\section*{Lowest voltage for two-surface multipactor resonance}

In a two-surface multipactor resonance an electron crosses an evacuated gap in step with a radio-frequency voltage and strikes the far plate. Secondary electrons released there cross back in the same way. The problems below derive the voltage that this motion needs, find its lowest value, and apply the result to a copper gap.

The premises and conventions are as follows.
\begin{itemize}
\item Two plane parallel plates stand at $x=0$ and $x=d$. The field between them is uniform.
\item The electron has charge $-q$, with $q>0$, and mass $m$.
\item The potential of the plate at $x=d$ relative to the plate at $x=0$ is $V_0\sin\theta$, with $\theta=\omega t$. Here $V_0>0$ is the peak amplitude and $\omega=2\pi f$.
\item The electron meets no gas particles. The fields of other electrons, the magnetic force and relativistic corrections are left out.
\item A secondary electron leaves at the moment of impact with zero speed.
\end{itemize}
All phases are in radians unless degrees are named.

\subsection*{Problem 1: Motion after release}

An electron leaves the plate at $x=0$ with zero speed when the voltage phase is $\theta=\varphi$. Find its speed and position as functions of the elapsed phase $s=\theta-\varphi$, as long as it is in the gap.

\textbf{Solution.} The field component along $x$ is $-(V_0/d)\sin\theta$. Multiplying by the charge $-q$ gives a force toward the far plate whenever that plate is positive:
\begin{equation}
m\frac{d^2x}{dt^2}=\frac{qV_0}{d}\sin(s+\varphi).
\label{eq:motion}
\end{equation}
Since $dt=ds/\omega$, one integration from zero speed gives
\begin{equation}
v(s)=a\omega\left[\cos\varphi-\cos(s+\varphi)\right],
\qquad a=\frac{qV_0}{m\omega^2 d}.
\label{eq:speed}
\end{equation}
The quantity $a$ is a length. A second integration, from $x=0$, gives
\begin{equation}
x(s)=a\left[s\cos\varphi+\sin\varphi-\sin(s+\varphi)\right].
\label{eq:position}
\end{equation}
The first term is a steady drift at speed $a\omega\cos\varphi$. The other two terms are a constant offset and an oscillation of amplitude $a$. 

\subsection*{Problem 2: The resonance condition}

Require that the return transit be the mirror image of the first transit. Find the permitted transit times and the voltage that belongs to each launch phase.

\textbf{Solution.} For the return transit, measure distance from the far plate by $y=d-x$. The force along $y$ is the negative of the force along $x$. If the first transit takes the elapsed phase $s_a$, the secondary electron starts at phase $\varphi+s_a$. Its motion repeats the first one in mirror image if
\begin{equation}
-\sin(\varphi+s_a+s)=\sin(\varphi+s)
\quad\text{for every } s.
\end{equation}
This holds when $s_a$ is an odd multiple of $\pi$, and for no other value:
\begin{equation}
s_a=N\pi,\qquad N=1,3,5,\ldots
\end{equation}
The integer $N$ is the order of the resonance. It counts the half-periods in one transit, so the transit time is $N/(2f)$. An even $N$ would give the secondary electron a force of the opposite sign to the one that the mirror image requires.

For odd $N$, $\sin(N\pi+\varphi)=-\sin\varphi$. Setting $x(N\pi)=d$ in equation \eqref{eq:position} gives
\begin{equation}
a\left(N\pi\cos\varphi+2\sin\varphi\right)=d.
\label{eq:gap}
\end{equation}
Inserting the definition of $a$ and solving for the voltage yields
\begin{equation}
V_0=\frac{m\omega^2d^2}{q\left(N\pi\cos\varphi+2\sin\varphi\right)}.
\label{eq:resonance}
\end{equation}

\subsection*{Problem 3: Which launch phases are possible?}

Equation \eqref{eq:gap} places the electron at $x=d$ after $N$ half-periods. It does not state that the electron stayed between the plates until then. Find the launch phases for which it did, and for which it arrives with a positive speed.

\textbf{Solution.} Take $\varphi$ between $-\pi$ and $\pi$ and treat the ranges in turn.

\emph{Negative phases.} For $-\pi<\varphi<0$ the initial force points back into the emitting plate. An electron with zero initial speed cannot leave. At $\varphi=\pi$, equation \eqref{eq:position} becomes $x=a(\sin s-s)$, which is negative for $s>0$, so this phase fails too.

\emph{Late phases.} The speed at arrival follows from equation \eqref{eq:speed} with $\cos(N\pi+\varphi)=-\cos\varphi$:
\begin{equation}
v(N\pi)=2a\omega\cos\varphi.
\label{eq:arrival}
\end{equation}
For $\pi/2\le\varphi<\pi$ this is zero or negative, which the requirement of a positive arrival speed excludes.

\emph{Early phases.} Let $0\le\varphi<\pi/2$. The arrival speed is now positive. By equation \eqref{eq:speed}, the speed vanishes at $s=2\pi k-2\varphi$ and at $s=2\pi k$, with integer $k$. Between these two points the electron moves backward. Each first point is thus a local maximum of $x$ and each second point a local minimum, with the values
\begin{equation}
x_{\max}=a\left[(2\pi k-2\varphi)\cos\varphi+2\sin\varphi\right],
\qquad
x_{\min}=2\pi k\,a\cos\varphi .
\end{equation}
Turning points inside the transit have $1\le k\le (N-1)/2$. The minima are positive, so the electron does not return to its own plate. In the maxima, $2\pi k-2\varphi\le(N-1)\pi<N\pi$, so comparison with equation \eqref{eq:gap} gives $x_{\max}<d$. The electron does not strike the far plate early. At $\varphi=0$ the two turning points merge and the electron never moves backward. For $N=1$ there are no turning points inside the transit.

The possible launch phases are therefore
\begin{equation}
0\le\varphi<\frac{\pi}{2}.
\label{eq:window}
\end{equation}

\subsection*{Problem 4: The lowest voltage of an order}

For fixed gap, frequency and order $N$, find the launch phase that needs the lowest voltage, and find that voltage.

\textbf{Solution.} The numerator of equation \eqref{eq:resonance} is fixed, so the bracket in the denominator must be as large as possible. Write it as a single cosine:
\begin{equation}
N\pi\cos\varphi+2\sin\varphi
=\sqrt{N^2\pi^2+4}\;\cos(\varphi-\varphi_N),
\qquad
\tan\varphi_N=\frac{2}{N\pi},
\label{eq:cosine}
\end{equation}
with $\varphi_N$ between $0$ and $\pi/2$. Expanding the cosine confirms this form, because
\begin{equation}
\cos\varphi_N=\frac{N\pi}{\sqrt{N^2\pi^2+4}},
\qquad
\sin\varphi_N=\frac{2}{\sqrt{N^2\pi^2+4}} .
\end{equation}
The cosine in equation \eqref{eq:cosine} reaches its largest value, one, at $\varphi=\varphi_N$. This phase lies in the window \eqref{eq:window}, so the minimum belongs to a possible path. The lowest voltage of order $N$ is
\begin{equation}
V_N=\frac{m\omega^2d^2}{q\sqrt{N^2\pi^2+4}} .
\label{eq:lowest}
\end{equation}

Two consequences follow. First, frequency and gap enter through the product $\omega d$: halving the gap at fixed frequency divides $V_N$ by four. Second, $V_N$ falls as $N$ rises. The statement ``lowest voltage'' therefore needs the order to be named, or a further condition that limits the order. Problem 8 supplies such a condition.

\subsection*{Problem 5: Impact energy}

Find the kinetic energy with which a resonant electron strikes the plate, first for any possible launch phase and then at the lowest voltage.

\textbf{Solution.} Equation \eqref{eq:gap} gives $a=d/(N\pi\cos\varphi+2\sin\varphi)$. Inserting this in equation \eqref{eq:arrival} and dividing numerator and denominator by $\cos\varphi$ gives
\begin{equation}
v(N\pi)=\frac{2\omega d}{N\pi+2\tan\varphi}.
\end{equation}
The impact energy is
\begin{equation}
E(\varphi)=\frac{2m\omega^2d^2}{(N\pi+2\tan\varphi)^2}.
\label{eq:energy}
\end{equation}
The work done by the field gives a separate check. From equations \eqref{eq:motion} and \eqref{eq:speed}, it is
\begin{equation}
\frac{qV_0a}{d}\int_0^{N\pi}\sin(s+\varphi)
\left[\cos\varphi-\cos(s+\varphi)\right]ds
=\frac{2qV_0a}{d}\cos^2\varphi .
\end{equation}
Since $qV_0/d=m\omega^2a$, this equals $2m\omega^2a^2\cos^2\varphi$, which is $mv^2/2$ with the arrival speed \eqref{eq:arrival}.

At the lowest voltage, $\tan\varphi_N=2/(N\pi)$ and
\begin{equation}
E_N=\frac{2m\omega^2d^2\,N^2\pi^2}{(N^2\pi^2+4)^2}.
\label{eq:energymin}
\end{equation}
Equation \eqref{eq:energy} decreases with $\varphi$ throughout the window. Its largest value within one order is reached at $\varphi=0$:
\begin{equation}
E(0)=\frac{2m\omega^2d^2}{N^2\pi^2}.
\label{eq:energytop}
\end{equation}

\subsection*{Problem 6: Do small timing errors shrink?}

An electron starts at phase $\varphi+\varepsilon$ instead of $\varphi$, where $\varepsilon$ is small and $\varphi$ satisfies equation \eqref{eq:resonance}. Find the timing error of the next launch, and relate the result to the lowest voltage.

\textbf{Solution.} Let $\theta_a$ be the voltage phase at arrival. Setting $x=d$ in equation \eqref{eq:position} gives
\begin{equation}
(\theta_a-\varphi)\cos\varphi+\sin\varphi-\sin\theta_a=\frac{d}{a}.
\end{equation}
The right side is fixed by the voltage. Change the launch phase by $\varepsilon$ and the arrival phase by $\varepsilon'$. To first order,
\begin{equation}
(\cos\varphi-\cos\theta_a)\,\varepsilon'
-(\theta_a-\varphi)\sin\varphi\;\varepsilon=0 .
\end{equation}
At resonance $\theta_a=\varphi+N\pi$, so the first bracket is $2\cos\varphi$ and the second is $N\pi$. Hence
\begin{equation}
\varepsilon'=\frac{N\pi}{2}\tan\varphi\;\varepsilon .
\label{eq:stability}
\end{equation}
The secondary electron starts at the moment of impact, so $\varepsilon'$ is the error of the next launch. Errors shrink from one transit to the next if $\tan\varphi<2/(N\pi)$, which means $\varphi<\varphi_N$. They grow if $\varphi>\varphi_N$. At $\varphi_N$ the first-order factor equals one.

The lowest voltage thus marks the edge of phase focusing. As $\varphi$ falls from $\varphi_N$ to $0$, the voltage rises from $V_N$ to the value of equation \eqref{eq:resonance} at $\varphi=0$. For the resonant launch phase between $0$ and $\varphi_N$, small errors of either sign shrink in the open band
\begin{equation}
V_N<V_0<\frac{m\omega^2d^2}{qN\pi}.
\label{eq:band}
\end{equation}
The lower limit comes from the gap condition and the upper limit from the requirement that an electron with zero initial speed can leave the plate.

\subsection*{Problem 7: A copper gap}

Two copper plates are separated by 1 cm and driven at 100 MHz. Find the lowest voltage of the first-order resonance, its transit time and its impact energy. Compare the first three odd orders.

\textbf{Solution.} Both plates are assumed to have the same work function, so there is no contact potential difference between them. The premises stated at the start are also assumed to hold. The common energy scale is
\begin{equation}
K=m\omega^2d^2 ,
\end{equation}
which is 224.5 eV here. For $N=1$, equation \eqref{eq:lowest} becomes
\begin{equation}
V_1=\frac{K}{q\sqrt{\pi^2+4}} .
\end{equation}
The result is a peak amplitude of 60.3 V. For a sinusoidal voltage this corresponds to 121 V peak to peak, or 42.6 V root mean square.

The launch phase is 32.5 degrees after the zero crossing at which the far plate becomes positive. One transit takes half a period, 5 ns. The electron arrives at 2.85 mm/ns with a kinetic energy of 23.0 eV.

At the same launch phase, the third order needs a lower voltage than the first, and the fifth a lower one still. The curves show equation \eqref{eq:resonance} for the gap of 1 cm at 100 MHz. The first order has a distinct minimum at the marked phase $\varphi_1$, while the minima of the other two are so shallow that their curves look almost flat at small phases.

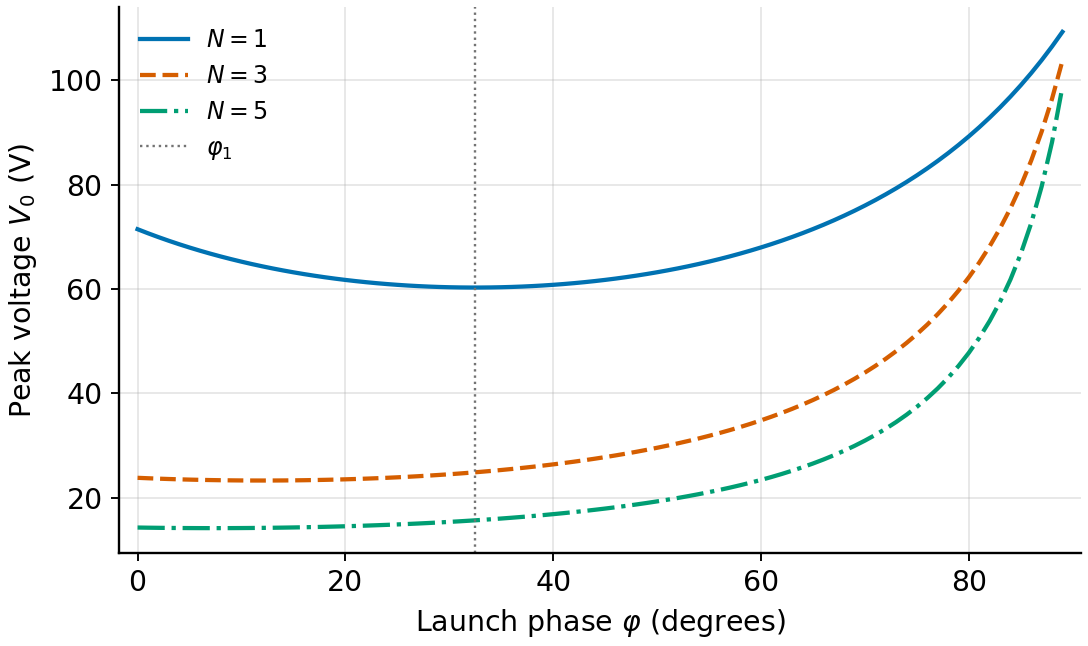

The table compares the first three odd orders. The upper edge is the upper limit of the band \eqref{eq:band}. The last two columns are the impact energies at the lower and upper edges, from equations \eqref{eq:energymin} and \eqref{eq:energytop}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$N$ & $\varphi_N$ (degrees) & $V_N$ (V) & Upper edge (V) & $E_N$ (eV) & $E(0)$ (eV)\\
\hline
1 & 32.5 & 60.27 & 71.45 & 23.0 & 45.5\\
3 & 12.0 & 23.30 & 23.82 & 4.63 & 5.05\\
5 & 7.26 & 14.18 & 14.29 & 1.76 & 1.82\\
\hline
\end{tabular}
\end{center}

No property of copper has entered these voltages. Under the stated premises, they follow from the gap, the frequency and the electron's charge and mass. The metal enters when one asks whether an impact can release more electrons than it absorbs.

\subsection*{Problem 8: Which orders can multiply electrons?}

For the copper gap of Problem 7, use energy conservation to find the lowest voltage at which a resonant impact could increase the number of free electrons. Take both surfaces as Cu (100), with a work function $W$ of 4.73 eV (compiled value, Abhirup Patra 2017). Assume that each plate is a large metal body in its ground state before an impact.

\textbf{Solution.} Suppose one electron arrives with energy $E$ and $n$ electrons leave. The metal has then lost $n-1$ electrons net. Taking them from the ground state to rest just outside the surface costs at least $(n-1)W$. Energy conservation therefore requires
\begin{equation}
E\ge(n-1)W .
\end{equation}
A growing population needs an average of more than one outgoing electron per impact, so some impacts must have $n\ge2$. This requires
\begin{equation}
E\ge W .
\label{eq:gain}
\end{equation}
The condition is necessary. It does not show that the average yield exceeds one, which would need the yield of the surface at energy $E$.

Now test the orders.

\emph{First order.} At its lowest voltage, the impact energy of 23.0 eV exceeds $W$. Energy conservation permits multiplication there.

\emph{Third order.} At its lowest voltage, the impact energy of 4.63 eV is below $W$, so this point is ruled out. At $\varphi=0$ the energy is 5.05 eV, which exceeds $W$. Part of the order therefore remains.

\emph{Fifth order and above.} The largest energy in the fifth order is 1.82 eV, below $W$. By equation \eqref{eq:energytop}, this largest energy falls as $N$ rises, so all higher orders are ruled out as well.

The limiting phase $\varphi_W$ in the third order follows from setting $E(\varphi_W)=W$ in equation \eqref{eq:energy}:
\begin{equation}
\tan\varphi_W=\frac12\left(\sqrt{\frac{2K}{W}}-3\pi\right).
\end{equation}
This gives 9.02 degrees, which is less than $\varphi_3$. Phases from $0$ to $\varphi_W$ satisfy condition \eqref{eq:gain}. The voltage decreases with phase over this range, so its lowest permitted value is reached at $\varphi_W$:
\begin{equation}
V_W=\frac{K}{q\left(3\pi\cos\varphi_W+2\sin\varphi_W\right)} .
\end{equation}
The result is 23.33 V, compared with 23.30 V for the lowest third-order voltage without the energy condition.

For this copper gap, the first-order resonance thus starts at a peak voltage of 60.3 V. Below 23.33 V, no resonance with mirror-image transits and zero emission speed can multiply electrons under the stated premises.